## Electron temperature and energy cost from sheath scaling laws

### Data and premises

A symmetric parallel-plate discharge in CF$_4$ at 1.3 Pa is driven at $\omega/2\pi=$ 27.12 MHz. The following readings are made up for this exercise and rounded as data are. $V_1$ is the fundamental voltage amplitude across one sheath, $J_1$ the amplitude of the rf current density, and $n_s$ the ion density at the plasma–sheath edge.

| $V_1$ (V) | $J_1$ (mA cm$^{-2}$) | $n_s$ (cm$^{-3}$) |
|---|---|---|
| 400 | 15.3 | 9.70 × 10⁹ |
| 600 | 21.3 | 1.40 × 10¹⁰ |
| 800 | 26.0 | 1.88 × 10¹⁰ |
| 1000 | 30.9 | 2.42 × 10¹⁰ |

The independent relative standard errors per reading are $\sigma_V=$ 1%, $\sigma_J=$ 1.5% and $\sigma_n=$ 3%. Two parameters are sought, both taken to be the same at all four voltages: the electron temperature $T$, in volts, and the energy $\mathcal E_L$, in volts, that electrons give up per positive ion leaving the plasma.

The premises are these. The positive ions are CF$_3^+$ with mass $M=$ 69.0 amu. They cross the sheath without collisions and respond to the time-averaged field. They enter at the Bohm speed $u_B=(eT/M)^{1/2}$. Negative ions are absent from the sheath and its edge. Stochastic heating is the sole electron heating, and ions leave through the electrode faces alone.

### The sheath

Let $x$ run from the ion sheath edge, $x=0$, to the electrode, $x=s_m$. Electrons neutralise the ions up to a sharp edge $s(t)$ and are absent beyond it. With $\phi=\omega t$, current continuity gives

$$e\,n_i(s)\,\frac{ds}{dt}=J_1\sin\phi ,\qquad s(0)=0,\quad s(\pi)=s_m .$$

If the edge passes $x$ at phase $\phi_x$, Gauss's law gives $E=(J_1/\varepsilon_0\omega)(\cos\phi-\cos\phi_x)$ for $|\phi|<\phi_x$ and zero otherwise. The average over a cycle is

$$\bar E=\frac{J_1}{\pi\varepsilon_0\omega}(\sin\phi_x-\phi_x\cos\phi_x).$$

Ion continuity and energy conservation give $n_s/n_i=(1-2\bar\Phi/T)^{1/2}$, where $\bar\Phi$ is the mean potential relative to $x=0$. Define

$$s_0=\frac{J_1}{en_s\omega},\qquad \lambda_D^2=\frac{\varepsilon_0T}{en_s},\qquad H=\frac{s_0^2}{\pi\lambda_D^2}.$$

Since $d\bar\Phi/dx=-\bar E$ and $dx/d\phi=s_0\sin\phi\,(n_s/n_i)$, it follows that $d(n_s/n_i)/d\phi=H\sin\phi(\sin\phi-\phi\cos\phi)$, hence

$$\frac{n_s}{n_i}=1+Hg(\phi),\qquad g=\frac{\phi}{2}+\frac{\phi\cos2\phi}{4}-\frac{3\sin2\phi}{8}.$$

For $H\gg1$ the leading terms are kept. With $g(\pi)=3\pi/4$ and $\int_0^\pi g\sin\phi\,d\phi=5\pi/12$,

$$\bar V=\frac{9\pi^2}{32}H^2T,\qquad s_m=\frac{5\pi}{12}Hs_0 .$$

Integrating $E$ from $s$ to $s_m$ and projecting on $\cos\phi$ gives the fundamental amplitude

$$V_1=BH^2T,\qquad B=\frac{5\pi^2}{12}-\frac{512}{675}=\ 3.35.$$

Thus $\bar V/V_1=$ 0.828. Eliminating $H$ and $s_0$ yields Child's law for the ion current density $J_i=en_su_B$:

$$J_i=\frac{200}{243}\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{\bar V^{3/2}}{s_m^2}.$$

### Heating and scaling laws

Electrons reflect elastically from the edge, which moves at $u_{es}=ds/dt$. The power delivered per unit area is

$$S_{\rm stoc}=-2m\left\langle u_{es}\int_{u_{es}}^\infty(u-u_{es})^2f_{es}\,du\right\rangle .$$

The model takes $f_{es}=(n_{es}/n_s)f_m(u-u_s)$. Here $n_{es}=n_i(s)$, $f_m$ is a Maxwellian of density $n_s$, and $u_s=u_0\sin\phi$ is the plasma electrons' oscillation velocity, with $u_0=\omega s_0$. Continuity gives $n_{es}u_{es}=n_su_s$, so $a=u_{es}-u_s=Hg\,u_0\sin\phi$ on the outward stroke, and $a$ changes sign on the return. To first order in $a$ the integral over $f_m$ is a constant minus $a n_s\bar v/2$, with $\bar v=(8eT/\pi m)^{1/2}$. The constant averages to zero against $\sin\phi$, leaving

$$S_{\rm stoc}=Hmn_s\bar v u_0^2\,\frac1\pi\int_0^\pi g\sin^2\phi\,d\phi=\frac{3\pi}{32}Hmn_s\bar vu_0^2 .$$

Because $n_ss_0^2=\pi H\varepsilon_0T/e$, the density cancels:

$$S_{\rm stoc}=\kappa\left(\frac me\right)^{1/2}\varepsilon_0\omega^2T^{1/2}V_1,\qquad \kappa=\frac{3\pi^2}{32B}\left(\frac8\pi\right)^{1/2}=\ 0.440.$$

The power balance $S_{\rm stoc}=J_i\mathcal E_L$ then gives

$$n_s=\frac{\kappa\varepsilon_0\omega^2(mM)^{1/2}}{e^2\mathcal E_L}V_1 .$$

The definition of $H$ gives $J_1^2=\pi en_s\varepsilon_0\omega^2HT$. At fixed $T$ and $\mathcal E_L$, therefore,

$$n_s\propto\omega^2V_1,\qquad J_1\propto\omega^2V_1^{3/4},\qquad s_m\propto V_1^{1/4}/\omega .$$

Least-squares slopes of the logarithms of the data against $\ln V_1$ are 0.994 ± 0.046 for $n_s$ and 0.762 ± 0.024 for $J_1$. Both agree with 1 and 3/4 within one standard error.

### Inversion

Inserting $H=(V_1/BT)^{1/2}$ in the expression for $J_1^2$ and solving for $T$, then solving the density law for $\mathcal E_L$, gives

$$T=\frac{BJ_1^4}{(\pi en_s\varepsilon_0\omega^2)^2V_1},\qquad \mathcal E_L=\frac{\kappa\varepsilon_0\omega^2(mM)^{1/2}V_1}{e^2n_s}.$$

In order of rising voltage, the readings give $T=$ 2.92, 3.51, 3.24 and 3.12 V, and $\mathcal E_L=$ 58.7, 61.0, 60.6 and 58.9 V. The geometric means are $T=$ 3.19 V and $\mathcal E_L=$ 59.8 V.

The plot below compares the readings of $n_s$ and $J_1$, each divided by its value at 400 V, with the scaling laws at 27.12 MHz for these mean values of $T$ and $\mathcal E_L$. On the logarithmic axes the laws are straight lines of slope 1 for $n_s$ and 3/4 for $J_1$, and the readings lie close to them.

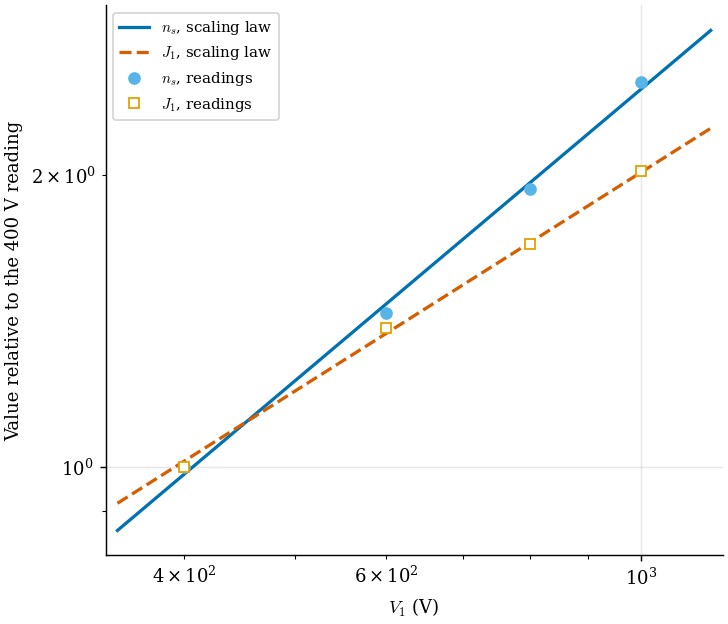

### How the errors carry through

For small errors, differentiating the logarithms gives

$$\delta\ln T=4\,\delta\ln J_1-2\,\delta\ln n_s-\delta\ln V_1,\qquad \delta\ln\mathcal E_L=\delta\ln V_1-\delta\ln n_s .$$

For the mean of $N$ readings with independent errors,

$$\sigma^2_{\ln T}=\frac{16\sigma_J^2+4\sigma_n^2+\sigma_V^2}{N},\quad \sigma^2_{\ln\mathcal E_L}=\frac{\sigma_n^2+\sigma_V^2}{N},\quad {\rm cov}=\frac{2\sigma_n^2-\sigma_V^2}{N}.$$

With $N=4$ the standard errors are 4.3% for $T$ and 1.6% for $\mathcal E_L$, with correlation coefficient 0.63. The four values of $\ln T$ scatter by 0.077, below the 0.085 expected for one reading.

A calibration error common to all readings does not average out. If the density scale carries a further independent uncertainty of 5%, the total becomes 11% for $T$ and 5.2% for $\mathcal E_L$.

Two other quantities do not inherit the density error:

$$s_m=\frac{5\pi^2}{12B}\frac{\varepsilon_0\omega V_1}{J_1},\qquad J_i=\frac{J_1^2}{\pi\varepsilon_0\omega^2}\left(\frac{eB}{MV_1}\right)^{1/2}.$$

At the highest voltage they are 5.99 mm and 0.810 mA cm$^{-2}$, with relative errors $(\sigma_V^2+\sigma_J^2)^{1/2}=$ 1.8% and $(4\sigma_J^2+\sigma_V^2/4)^{1/2}=$ 3.0%.

### Errors from the truncated model

Retaining the next term in $H$ changes the voltage relation to $V_1=HT(\pi+BH)$. With $U=HT=J_1^2/(\pi en_s\varepsilon_0\omega^2)$, known from the data,

$$T=\frac{BU^2}{V_1-\pi U}.$$

The geometric mean of $T$ rises to 3.63 V, a shift larger than its statistical error. The same term multiplies each $\mathcal E_L$ by $1-\pi U/V_1$, which is 0.854 at the lowest voltage.

The expansion in $a$ enters $\mathcal E_L$ but not $T$. With the leading-order parameters at the highest voltage, evaluating the velocity integral in full multiplies $S_{\rm stoc}$, and hence the inferred $\mathcal E_L$, by 1.13. The leading-order laws thus yield $T=$ 3.19 ± 0.35 V and $\mathcal E_L=$ 59.8 ± 3.1 V, where the quoted errors cover the data and the density scale but not these truncations.